# Does the false temperature swing survive an absorbing substrate?

A transparent film of index $n$ grows on an opaque substrate with $1<n<n_s$. The uncorrected pyrometer has a fixed emissivity setting, and the true temperature $T$ is fixed. With $c_2=hc/k_B$, the peak-to-peak swing of $1/T_{\rm rad}$ is

$$\Delta_0=\frac{\lambda}{c_2}\ln\frac{1-R_q}{1-R_h},\quad R_h=\left(\frac{1-n_s}{1+n_s}\right)^2,\quad R_q=\left(\frac{n_s-n^2}{n_s+n^2}\right)^2 .$$

The assumption examined here is that the substrate index is real. Replace it by $n_s+i\kappa$, with $\kappa>0$ and time factor $e^{-i\omega t}$.

**Premises kept:** Wien's law, one wavelength, normal incidence from an ambient of index 1, smooth interfaces, film and substrate at the same $T$, and no light returning from the substrate's back face.

## Where the assumption enters

Kirchhoff's law gives the emissivity $\varepsilon=1-|r|^2$. Let $a=(n-1)/(n+1)$, and write the film–substrate reflection coefficient as

$$\frac{n-n_s-i\kappa}{n+n_s+i\kappa}=\rho e^{i\theta}.$$

For thickness $d$, set $\psi=4\pi nd/\lambda+\theta$. Summing the multiple reflections gives

$$r=\frac{-a+\rho e^{i\psi}}{1-a\rho e^{i\psi}},\qquad
\varepsilon=\frac{(1-a^2)(1-\rho^2)}{1+a^2\rho^2-2a\rho\cos\psi}.$$

**Predict:** which thicknesses give the extrema if $\kappa=0$?

Then $\theta=\pi$, so half-wave films give the minimum, with reflectance $R_h$, and quarter-wave films give the maximum, with reflectance $R_q$. This is where the real index enters: it fixes both the positions and the heights of the extrema.

## Drop it

**Predict:** does the swing change in first or second order in $\kappa$?

Wien's law with emissivity setting $\varepsilon_s$ gives

$$\frac1{T_{\rm rad}}=\frac1T+\frac{\lambda}{c_2}\ln\frac{\varepsilon_s}{\varepsilon}.$$

The setting cancels from the swing. Taking $\cos\psi=\pm1$,

$$\Delta=\frac{2\lambda}{c_2}\ln\frac{1+a\rho}{1-a\rho}=\frac{4\lambda}{c_2}\operatorname{artanh}(a\rho),\qquad
\rho^2=\frac{(n_s-n)^2+\kappa^2}{(n_s+n)^2+\kappa^2}.$$

Since $\rho$ depends on $\kappa^2$, the change is second order. For $\kappa\ll n_s-n$, with $\rho_0=(n_s-n)/(n_s+n)$,

$$\rho-\rho_0\simeq\frac{2nn_s\kappa^2}{(n_s-n)(n_s+n)^3},$$

$$\boxed{\Delta-\Delta_0\simeq\frac{8\lambda}{c_2}\,\frac{a\,n\,n_s\,\kappa^2}{(1-a^2\rho_0^2)(n_s-n)(n_s+n)^3}}$$

The correction is positive: substrate absorption enlarges the swing.

**Predict:** what changes in first order?

The phase does: $\theta\simeq\pi+2n\kappa/(n_s^2-n^2)$. Each extremum therefore arrives earlier in thickness by

$$\delta d\simeq\frac{\lambda\kappa}{2\pi(n_s^2-n^2)}.$$

## Put in the setting

Model AlAs on GaAs at 950 K and 950 nm with assumed indices $n=$ 3.0, $n_s=$ 3.6 and $\kappa=$ 0.1. The results belong to this model.

The full swing and its second-order approximation nearly coincide at $\kappa=$ 0.1, but the approximation rises too steeply as $\kappa$ approaches $n_s-n$. Both are plotted against $\kappa$ as multiples of the real-index swing $\Delta_0$, with $n=$ 3.0 and $n_s=$ 3.6 held fixed.

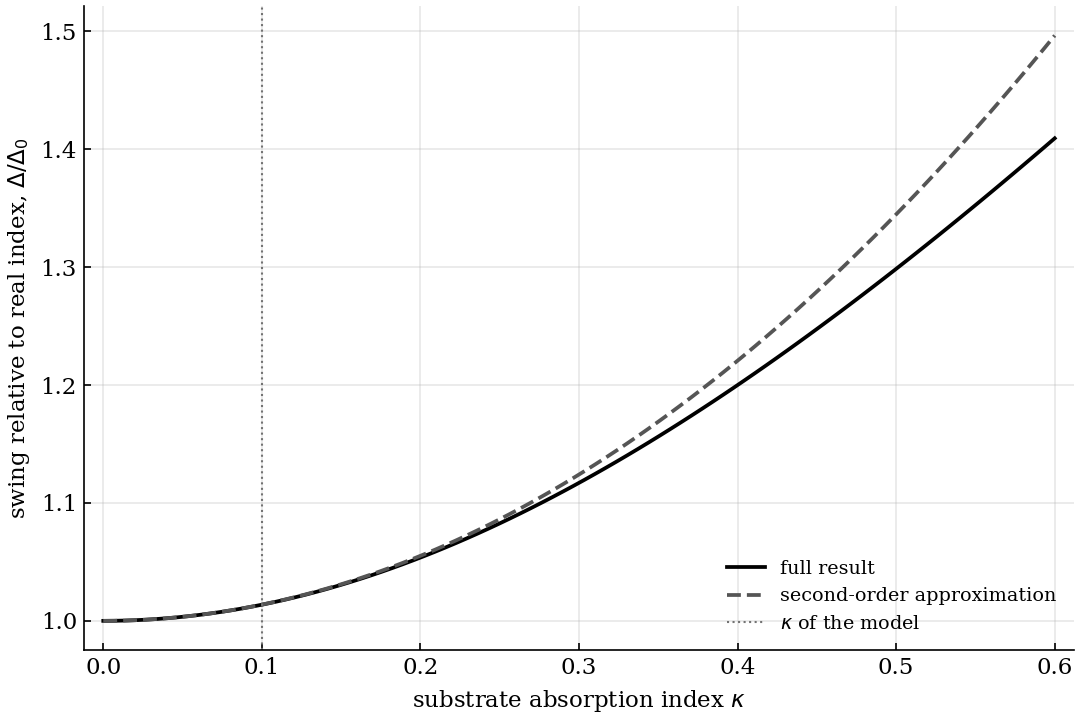

| Quantity | Value |
|---|---|
| $\Delta_0$ | 1.20 × 10⁻⁵ K⁻¹ |
| First correction to the swing | 1.66 × 10⁻⁷ K⁻¹ |
| Correction relative to $\Delta_0$ | 1.38 % |
| Earlier arrival of extrema | 3.82 nm |

To express the swing in kelvin, choose $\varepsilon_s$ equal to the minimum emissivity in each case. The reading then runs from $T$ to $T/(1-T\Delta)$. The real-index swing is 11.0 K, and the first correction adds $T^2(\Delta-\Delta_0)/(1-T\Delta_0)^2=$ 0.153 K.